**Main line.** For sticking through a trapped state,

$$s_0=\frac{\alpha}{1+k_d/k_r},\qquad E_{app}=-(E_d-E_r)\left(1-\frac{s_0}{\alpha}\right).$$

Here $s_0$ is the initial reactive sticking probability, $\alpha$ the trapping probability, and $k_d$, $k_r$ the rate constants for desorption and reaction of a trapped molecule, with activation energies $E_d$ and $E_r$. Energies are molar, $R$ is the gas constant and $T$ the surface temperature.

**“Trapped”: what the model contains.** Let an amidinate $\mathrm{M(amd)_2}$, with metal M and amidinate ligand amd, meet a hydroxylated oxide. A trapped molecule has two exits:

$$\mathrm{M(amd)_2(trapped)}\xrightarrow{k_d}\mathrm{M(amd)_2(gas)},$$

$$\mathrm{M(amd)_2(trapped)}+\mathrm{{-}OH}\xrightarrow{k_r}\mathrm{{-}O{-}M(amd)}+\mathrm{H(amd)}.$$

The premises are:

1. An arriving molecule is trapped with probability $\alpha$, where $0<\alpha\le1$ and $\alpha$ does not depend on $T$.
2. Both exits are first order in trapped molecules, and trapped molecules do not influence one another.
3. Reaction is irreversible and counts as sticking. Direct reaction without trapping is absent.
4. The hydroxyl density keeps its initial value, the same at every temperature compared. It is contained in $k_r$.
5. The rate constants are $k_i=\nu_i e^{-E_i/RT}$ for $i=d,r$, with positive $\nu_i$ and with $\nu_i$, $E_i$ independent of $T$.

**“$s_0=\alpha/(1+k_d/k_r)$”: why a ratio of rates is a probability.** Let $P(t)$ be the probability that a molecule trapped at $t=0$ is still trapped at time $t$. The two exits deplete it together:

$$\frac{dP}{dt}=-(k_d+k_r)P,\qquad P(0)=1,\qquad P(t)=e^{-(k_d+k_r)t}.$$

The probability of reacting between $t$ and $t+dt$ is $k_rP(t)\,dt$. Summing over all times gives

$$\int_0^\infty k_r e^{-(k_d+k_r)t}\,dt=\frac{k_r}{k_d+k_r}=\frac{1}{1+k_d/k_r}.$$

Multiplication by the probability $\alpha$ of being trapped at all gives $s_0$.

**“Initial”: no steady state is needed.** During a precursor pulse of flux $J(t)$, the areal density $n$ of trapped molecules obeys

$$\frac{dn}{dt}=\alpha J-(k_d+k_r)n.$$

Let $n=0$ before the pulse and $n\to0$ long after it. Integration over all times makes the left side vanish, so $\int n\,dt=\alpha\int J\,dt/(k_d+k_r)$. The reacted amount per area is therefore

$$\int k_r n\,dt=\frac{\alpha k_r}{k_d+k_r}\int J\,dt=s_0\int J\,dt.$$

The pulse shape drops out. What remains of the word “initial” is premise 4: the dose is taken in the limit in which the consumed fraction of hydroxyls tends to zero.

**“$E_{app}$”: the definition.** The apparent activation energy is the local Arrhenius slope of the sticking probability:

$$E_{app}\equiv-R\,\frac{d\ln s_0}{d(1/T)}=RT^2\,\frac{d\ln s_0}{dT}.$$

The two forms agree because $d(1/T)=-dT/T^2$. A negative $E_{app}$ thus means that $s_0$ falls as $T$ rises. It does not mean that an elementary barrier is negative.

**“$=-(E_d-E_r)(1-s_0/\alpha)$”: the differentiation.** Write $\Delta=E_d-E_r$ and

$$\rho=\frac{k_d}{k_r}=\frac{\nu_d}{\nu_r}e^{-\Delta/RT},\qquad \frac{d\rho}{dT}=\rho\,\frac{\Delta}{RT^2}.$$

Since $\ln s_0=\ln\alpha-\ln(1+\rho)$ and $\alpha$ is constant,

$$\frac{d\ln s_0}{dT}=-\frac{1}{1+\rho}\frac{d\rho}{dT}=-\frac{\rho}{1+\rho}\,\frac{\Delta}{RT^2}.$$

Multiplying by $RT^2$ gives $E_{app}=-\Delta\,\rho/(1+\rho)$. From $s_0/\alpha=1/(1+\rho)$ it follows that

$$\frac{\rho}{1+\rho}=1-\frac{1}{1+\rho}=1-\frac{s_0}{\alpha},$$

which is the stated result. The factor is the probability that a trapped molecule desorbs.

**Where the barrier went.** The same result can be written as

$$E_{app}=E_r-\frac{k_rE_r+k_dE_d}{k_r+k_d}.$$

To see this, put the right side over the common denominator: it becomes $k_d(E_r-E_d)/(k_r+k_d)$. The reaction barrier enters with a plus sign through the numerator of $k_r/(k_r+k_d)$. The rate-weighted mean barrier of both exits enters with a minus sign through the denominator. For positive barriers, heating speeds up reaction but also shortens the mean trapped time $1/(k_d+k_r)$.

**“Negative when $E_d>E_r$”: sign and size have different causes.** Because $\rho>0$, the factor $\rho/(1+\rho)$ lies strictly between 0 and 1. For $\Delta\ne0$ the sign of $E_{app}$ is therefore opposite to that of $\Delta$, whatever the prefactors. Its size depends on the prefactors through $\rho$, and $|E_{app}|<|\Delta|$.

For $\Delta>0$, the mathematical limits are

$$T\to0:\quad \rho\to0,\quad E_{app}\to0;$$

$$T\to\infty:\quad \rho\to\frac{\nu_d}{\nu_r},\quad E_{app}\to-\Delta\,\frac{\nu_d}{\nu_d+\nu_r}.$$

If also $\nu_d>\nu_r$, the two exits are equally fast at

$$T_{1/2}=\frac{\Delta}{R\ln(\nu_d/\nu_r)},$$

where $s_0=\alpha/2$ and $E_{app}=-\Delta/2$. The condition $E_d>E_r$ alone does not say which exit is faster.

**Why the Arrhenius plot bends.** Let $b=1/T$ and $\theta=s_0/\alpha=1/(1+\rho)$. The first derivative is $d\ln s_0/db=(\Delta/R)(1-\theta)$, and $d\theta/db=(\Delta/R)\theta(1-\theta)$. Hence

$$\frac{d^2\ln s_0}{db^2}=-\left(\frac{\Delta}{R}\right)^2\theta(1-\theta).$$

For $\Delta\ne0$ this is negative, so the plot of $\ln s_0$ against $1/T$ is concave. A straight line through two of its points gives the average of $E_{app}$ over that interval of $1/T$, not $-\Delta$.

The plot that is straight follows from solving $s_0=\alpha/(1+\rho)$ for $\rho$:

$$\ln\left(\frac{\alpha}{s_0}-1\right)=\ln\frac{\nu_d}{\nu_r}-\frac{\Delta}{RT}.$$

Its slope against $1/T$ is $-\Delta/R$. This use requires $\alpha$ as a separate input.

**Sticking probability is not uptake rate.** Under steady flux and the premises above, the stationary density of trapped molecules, from $dn/dt=0$, is $n=\alpha J/(k_d+k_r)$. The stationary rate of uptake by reaction is therefore $k_rn=s_0J$. If an ideal gas of molecular mass $m$ is held at fixed pressure $p$ and at the surface temperature, kinetic theory gives $J=p/\sqrt{2\pi mk_BT}$, with $k_B$ the Boltzmann constant. The slope of the rate is then

$$RT^2\frac{d\ln(s_0J)}{dT}=E_{app}-\frac{RT}{2}.$$

At fixed flux the extra term is absent.

**If the prefactors vary.** In premise 5, let the prefactor ratio be $\nu_d/\nu_r=CT^q$, with constant $C>0$ and $q$. Then $RT^2\,d\ln\rho/dT=\Delta+qRT$, and the same differentiation gives

$$E_{app}=-(\Delta+qRT)\left(1-\frac{s_0}{\alpha}\right).$$

The condition for a negative $E_{app}$ becomes $\Delta+qRT>0$. It reduces to $E_d>E_r$ for $q=0$.

**Numerical illustration: a model amidinate on a hydroxylated oxide.** The assumed parameters are $\alpha=$ 0.8, $E_d=$ 90 kJ/mol, $E_r=$ 60 kJ/mol, $\nu_d=$ 10¹⁵ s⁻¹ and $\nu_r=$ 10¹² s⁻¹. The results belong to this model, not to a particular compound.

At 500 K the rate constants are $k_d=$ 3.96 × 10⁵ s⁻¹ and $k_r=$ 5.39 × 10⁵ s⁻¹, so $\rho=$ 0.734. This gives $s_0=$ 0.461 and a desorption probability $1-s_0/\alpha=$ 0.423. With $\Delta=$ 30 kJ/mol, the apparent activation energy is $E_{app}=$ −12.7 kJ/mol.

The same formulas at three temperatures give:

| $T$ (K) | $\rho$ | $s_0$ | $E_{app}$ (kJ/mol) |
|---|---|---|---|
| 450 | 0.329 | 0.602 | −7.43 |
| 500 | 0.734 | 0.461 | −12.7 |
| 550 | 1.42 | 0.331 | −17.6 |

The exits are equally fast at $T_{1/2}=$ 522 K. A straight Arrhenius line through the first and last rows gives −12.3 kJ/mol, whereas the slope of $\ln(\alpha/s_0-1)$ between the same rows returns $\Delta=$ 30 kJ/mol.

Where does the Arrhenius plot of $s_0$ bend, and what does it approach on either side? The plot shows $s_0$ on a logarithmic scale against $1/T$ for fixed $\alpha=$ 0.8, $\Delta=$ 30 kJ/mol and $\nu_d/\nu_r=$ 1000, together with the lower of the two limiting forms, $\alpha$ for $k_d\ll k_r$ and $\alpha k_r/k_d$ for $k_d\gg k_r$. The limits meet at $T_{1/2}$, where the full curve lies at half their common value; it flattens towards $\alpha$ on the cold side and approaches the sloping line on the hot side.

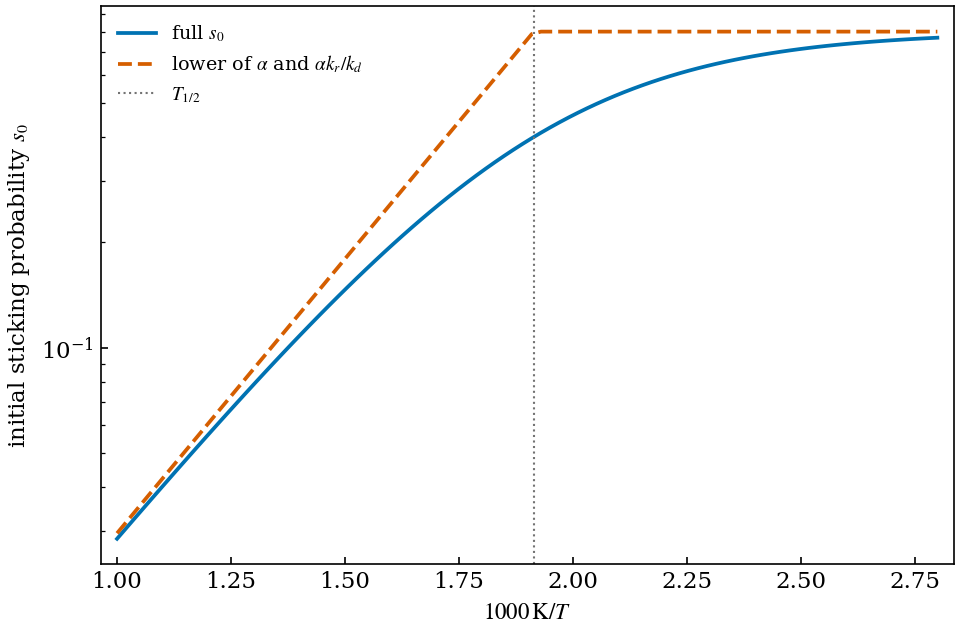

